In some disordered solids, electric current moves by hops. An electron sits on one site until heat helps it reach another, usually at a higher energy. The typical energy cost of a hop, $W$, can be worked out from how fast the resistance changes with temperature. It also carries news of something harder to see: a shortage of available sites at low energy.

Suppose first that sites are spread evenly over energy. The cost then follows a known rule, the Mott law; call it $W_M$. Now remove some of the low-energy sites. An electron still needs enough candidates within reach, so it must look higher up to replace the missing ones. The extra cost, $W-W_M$, is drawn in panel (b) for a simple model of three-dimensional hopping, with round values typical of a poorly conducting oxide.

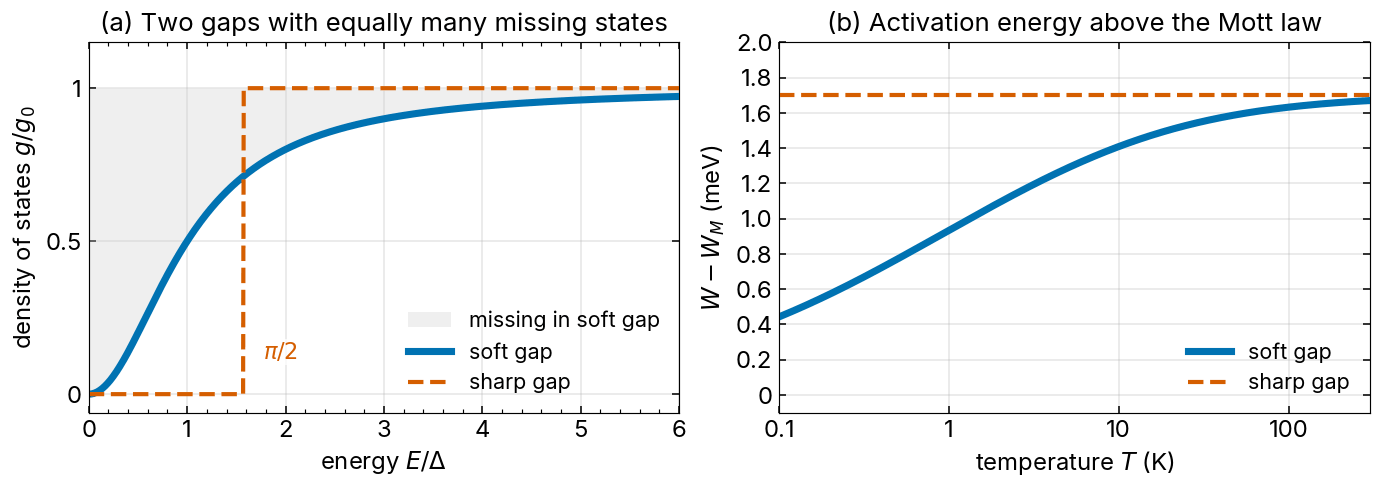

Panel (a) shows two ways to remove the sites. The blue gap thins them out gradually, over an energy scale $\Delta$. The orange gap removes every site up to a sharp edge. Both remove the same total number, if the grey area is continued beyond the right-hand border.

$\Delta$ is the hidden parameter, and the warm end of panel (b) gives it away. There the blue curve levels off towards the dashed line. Read the height of that line and divide it by the edge position marked in panel (a), $\pi/2$. The result is $\Delta\approx1.1$ meV (thousandths of an electronvolt).

Oddly, the electrons that reveal this number hop far above the gap. At 256 K a hop costs about 56 meV, some fifty times $\Delta$. Yet the surcharge remains, because a hop that reaches past the gap has to make up for all the missing sites, however far past it goes. For the same reason, the warm end reveals how many sites are missing but not how they are distributed.

The cold end reveals the distribution. At 1 K, the evenly spread sites would give a cost of 0.86 meV. Add the surcharge read from the blue curve, and the hop costs about 1.8 meV, or roughly $1.6\,\Delta$. Find that energy in panel (a): it lies close to where the two lines cross, with plenty of grey still to its right. The electron has not yet had to make up for all the missing sites, so its surcharge is smaller. With a sharp gap, every hop must first clear the whole edge, and the surcharge is the same at any temperature.

The model keeps its gap fixed as it warms. In a real material, heat would tend to fill the gap: at 100 K the thermal energy is already about eight times this $\Delta$. The plateau therefore measures the model's gap, not that of a real film. What the model shows is how one curve splits the information: its height when warm counts the missing sites, and its descent on cooling tells a gradual gap from a sharp one.